Parabolic redistribution with dopant escape through a permeable oxide

Statement

A silicon wafer with uniform initial dopant concentration C_b is oxidized so that the oxide thickness is x_o = √(Bt) at time t. The dopant has diffusivity D in the silicon and D_o in the oxide, and its concentration at the outer oxide surface is zero. Let a be the thickness of silicon consumed per unit thickness of oxide. Let m be the segregation coefficient, defined as the concentration on the silicon side of the interface divided by that on the oxide side. Under the premises listed below, the concentration C_s on the silicon side is constant in time and equals

C_s/C_b = 1/[1 + k′G(L)],   (1)

where

k′ = [1 + h(u)]/(am) − 1,
h(u) = exp(−u²)/[√π u erf(u)],
G(L) = √π L exp(L²) erfc(L),
u = (1/2)√(B/D_o),   L = (a/2)√(B/D).

The silicon next to the interface is depleted (C_s < C_b) when am < 1 + h(u) and enriched (C_s > C_b) when am > 1 + h(u). The function h grows without bound as D_o/B increases. A dopant with large m, which segregation alone would pile up in the silicon, is therefore depleted if the oxide is sufficiently permeable.

Premises and conventions

1. The geometry is planar and the silicon is semi-infinite. There is no oxide at t = 0. The parabolic law holds from that moment with constant B, so the oxide thickens at the rate v = dx_o/dt = (1/2)√(B/t).

2. New oxide forms at the interface, and the oxide already grown is displaced as a rigid body. The coordinate x is at rest in the silicon and is measured inward from the original wafer surface. The coordinate y is at rest in the oxide and is measured inward from its outer surface. The interface lies at x = a x_o and at y = x_o.

3. Concentrations are numbers of atoms per unit volume, written C(x,t) in the silicon and C_o(y,t) in the oxide. In each material the dopant moves by Fick's law with a constant positive diffusivity, without drift, clustering or precipitation:

∂C/∂t = D ∂²C/∂x²   for x > a x_o,
∂C_o/∂t = D_o ∂²C_o/∂y²   for 0 < y < x_o.   (2)

4. Initially C = C_b throughout the silicon, and at later times C → C_b as x → ∞.

5. The interface is in local equilibrium: if C = C_s on the silicon side, then C_o = C_s/m on the oxide side. The interface stores no dopant. Both a and m are positive constants.

6. The ambient removes the dopant that reaches the outer surface, so C_o(0,t) = 0.

The error function is erf(z) = (2/√π) ∫ exp(−s²) ds, taken from 0 to z, and erfc(z) = 1 − erf(z).

Proof

Step 1. Balance at the moving interface.

The inward flux through a plane that advances at speed w through a material is the diffusive flux minus w times the local concentration. The interface advances through the silicon at speed av and through the oxide at speed v. The inward flux through it is thus −D ∂C/∂x − avC_s when evaluated in the silicon, and −D_o ∂C_o/∂y − vC_s/m when evaluated in the oxide. By premise 5 the two are equal:

D ∂C/∂x + avC_s = D_o ∂C_o/∂y + vC_s/m.   (3)

The left side is the rate per unit area at which the silicon gives up dopant, by diffusion and by being consumed. The right side is the rate at which the oxide takes it up, by diffusion and by growth.

Step 2. Similarity variables.

Equations (2) and (3), the growth law and the initial and boundary conditions keep their form when all lengths are multiplied by a factor λ and time by λ². We therefore seek a solution that depends on the invariant combinations

ξ = x/[2√(Dt)],   η = y/[2√(D_o t)].

In these variables the interface stands still. It lies at ξ = a√(Bt)/[2√(Dt)] = L and at η = √(Bt)/[2√(D_o t)] = u. The interface concentration C_s of such a solution is consequently independent of time.

For C = f(ξ) the chain rule gives ∂C/∂t = −ξf′/(2t) and D ∂²C/∂x² = f″/(4t), so that (2) becomes

f″ + 2ξf′ = 0.

One integration gives f′ ∝ exp(−ξ²). A second shows that f is a constant plus a multiple of erf(ξ), or equivalently of erfc(ξ). The same argument holds for C_o as a function of η.

Step 3. The two profiles.

In the silicon, both t → 0 at fixed x and x → ∞ at fixed t correspond to ξ → ∞. Premise 4 then fixes the constant as C_b, and the value C_s at ξ = L fixes the multiple of erfc(ξ):

C = C_b − (C_b − C_s) erfc(ξ)/erfc(L).   (4)

In the oxide, premise 6 removes the constant, and the value C_s/m at η = u fixes the multiple of erf(η):

C_o = (C_s/m) erf(η)/erf(u).   (5)

These profiles satisfy every condition except (3), which determines the remaining unknown C_s.

Step 4. The diffusion terms at the interface.

Differentiating (4) and (5) and setting ξ = L and η = u gives

D ∂C/∂x = (C_b − C_s) √[D/(πt)] exp(−L²)/erfc(L),
D_o ∂C_o/∂y = (C_s/m) √[D_o/(πt)] exp(−u²)/erf(u).

The definitions of L and u imply √(D/t) = av/L and √(D_o/t) = v/u. With these substitutions,

D ∂C/∂x = av (C_b − C_s)/G(L),
D_o ∂C_o/∂y = v (C_s/m) h(u).   (6)

The second relation shows that h is the ratio of the dopant carried off by diffusion into the oxide to the dopant built into newly grown oxide.

Step 5. The interface concentration.

Insert (6) in (3). Every term contains the factor v, so the balance can be met at all times by one constant C_s. Division by av gives

(C_b − C_s)/G + C_s = C_s (1 + h)/(am).   (7)

Hence C_b − C_s = k′G C_s, and solving for C_s gives (1).

Step 6. The denominator is positive.

Write erfc(L) as an integral over s from L to ∞ and substitute s = L + z/(2L). This gives

G(L) = ∫ exp[−z − z²/(4L²)] dz,   z from 0 to ∞.

The integrand is positive, increases with L and is less than exp(−z). Therefore G rises from 0 toward 1 as L goes from 0 to ∞. Since h > 0, we have k′ > −1, and so 1 + k′G > 1 − G > 0. The concentration C_s is thus finite and positive, and C_b − C_s has the sign of k′. This proves the stated criterion for depletion and enrichment.

Threshold for depletion

Substituting s = uz in the integral for erf(u) gives

1/h(u) = 2u² ∫ exp[u²(1 − z²)] dz,   z from 0 to 1.   (8)

Both u² and the integral increase with u, and the integral tends to 1 as u → 0. Thus h decreases strictly from ∞ to 0 as u increases, and it approaches 1/(2u²) = 2D_o/B for small u. At fixed B, D, a and m, it follows from (1) that C_s falls steadily as D_o rises.

If am ≤ 1, then k′ is positive and the silicon is depleted for every D_o > 0. If am > 1, there is a single value u* with

h(u*) = am − 1,   corresponding to D_o* = B/(4u*²).   (9)

At D_o = D_o* the silicon stays uniform at C_b. It is enriched for smaller D_o and depleted for larger D_o. The integral in (8) exceeds 1, so h < 1/(2u²), which gives the bound D_o* > B(am − 1)/2. As D_o → ∞, C_s/C_b approaches amB/(2D_oG) and tends to zero for any fixed m.

Where the dopant goes

All amounts here are per unit area. The amount Q_Si lost by the silicon is the initial content a x_o C_b of the consumed layer plus the integral of C_b − C over the remaining silicon. The integral of erfc(ξ) from L to ∞ is exp(−L²)/√π − L erfc(L) = L erfc(L)(1/G − 1), and 2L√(Dt) = a x_o. Equation (4) then gives

Q_Si = a x_o [C_s + (C_b − C_s)/G].

The integral of erf(η) from 0 to u is u erf(u) − [1 − exp(−u²)]/√π, and 2√(D_o t) = x_o/u. By (5) the oxide holds

Q_ox = (C_s/m) x_o [1 − (1 − exp(−u²))/(√π u erf(u))].

The outward flux at y = 0 is (C_s/m)√[D_o/(πt)]/erf(u). Its time integral from 0 to t is the escaped amount,

Q_esc = (C_s/m) x_o/[√π u erf(u)].

The sum is Q_ox + Q_esc = (C_s/m) x_o (1 + h), which equals Q_Si by (7). The dopant is thus conserved. The fraction of the silicon's loss that has escaped is independent of time:

F = Q_esc/Q_Si = 1/[√π u erf(u) + exp(−u²)].   (10)

The impermeable limit

As D_o → 0, u → ∞ and h → 0. The interface concentration tends to a value C_s0 given by

C_s0/C_b = 1/(1 + kG),   k = 1/(am) − 1.   (11)

This limit can be checked directly. In an oxide without diffusion each layer keeps the concentration C_s0/m with which it formed, so Q_Si = x_o C_s0/m. Equating this to the expression for Q_Si above yields (11) again.

Because k′ = k + h/(am), dividing (11) by (1) gives the effect of a finite permeability:

C_s0/C_s − 1 = Gh/[am(1 + kG)].   (12)

For large u this difference falls as exp(−u²)/u, whereas the escaped fraction (10) falls as 1/(√π u).

Numerical illustration

Consider a model of phosphorus in silicon oxidized at 1000 °C under a nearly impermeable oxide. The assumed parameters for this temperature are a = 0.44, m = 10, B = 3 × 10⁻¹⁴ cm²/s, D = 10⁻¹⁴ cm²/s and D_o = 10⁻¹⁶ cm²/s. The results are those of this model. Take C_b = 10¹⁶ cm⁻³ and t = 3600 s.

The oxide is then 104 nm thick and has consumed 45.7 nm of silicon. The silicon parameters are L = 0.381 and G = 0.461. The oxide parameters are u = 8.66 and h = 1.75 × 10⁻³⁴, which give k′ = −0.773. Equation (1) yields

C_s/C_b = 1.55.

The dopant piles up to C_s = 1.55 × 10¹⁶ cm⁻³, with 1.55 × 10¹⁵ cm⁻³ on the oxide side. The impermeable formula (11) gives C_s0/C_b = 1.55, and by (12) the relative difference is 2.8 × 10⁻³⁵. The silicon has lost Q_Si = 1.61 × 10¹⁰ cm⁻², of which 6.51 % has escaped to the ambient. The escape thus changes the content of the oxide far more than it changes C_s.

For these parameters (9) gives u* = 0.367 and D_o* = 5.58 × 10⁻¹⁴ cm²/s, which is 558 times the assumed D_o. Raising D_o through further assumed values, with the other parameters fixed, gives:

D_o (cm²/s) | u | h | k′ | C_s/C_b
10⁻¹⁶ | 8.66 | 1.75 × 10⁻³⁴ | −0.773 | 1.55
10⁻¹⁵ | 2.74 | 1.14 × 10⁻⁴ | −0.773 | 1.55
10⁻¹⁴ | 0.866 | 0.395 | −0.683 | 1.46
10⁻¹³ | 0.274 | 6.34 | 0.668 | 0.765
10⁻¹² | 0.0866 | 66.3 | 14.3 | 0.132

In the first three rows D_o is below D_o* and the dopant piles up. In the last two it is above D_o*, and the silicon is depleted although m is still 10.

The plot below shows C_s/C_b from (1) against D_o for m = 10 and for the smaller values m = 5 and m = 2, with a, B and D as above. Each curve starts on the plateau given by the impermeable limit (11) and falls toward zero as the oxide becomes more permeable. The two curves with am > 1 pass from enrichment to depletion, that for m = 10 at D_o* = 5.58 × 10⁻¹⁴ cm²/s, whereas for m = 2, where am = 0.88, the silicon is depleted at every D_o.

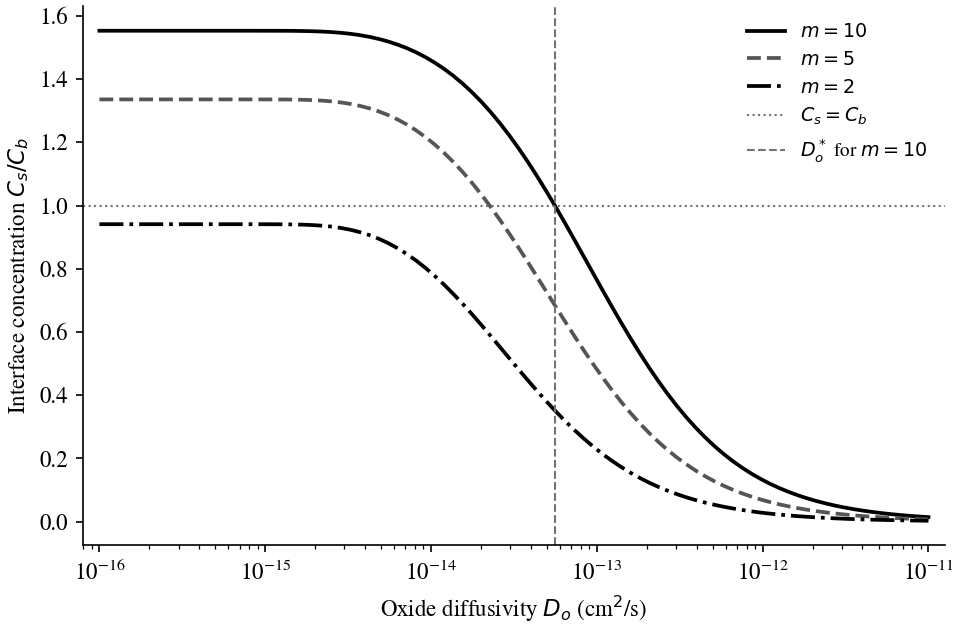

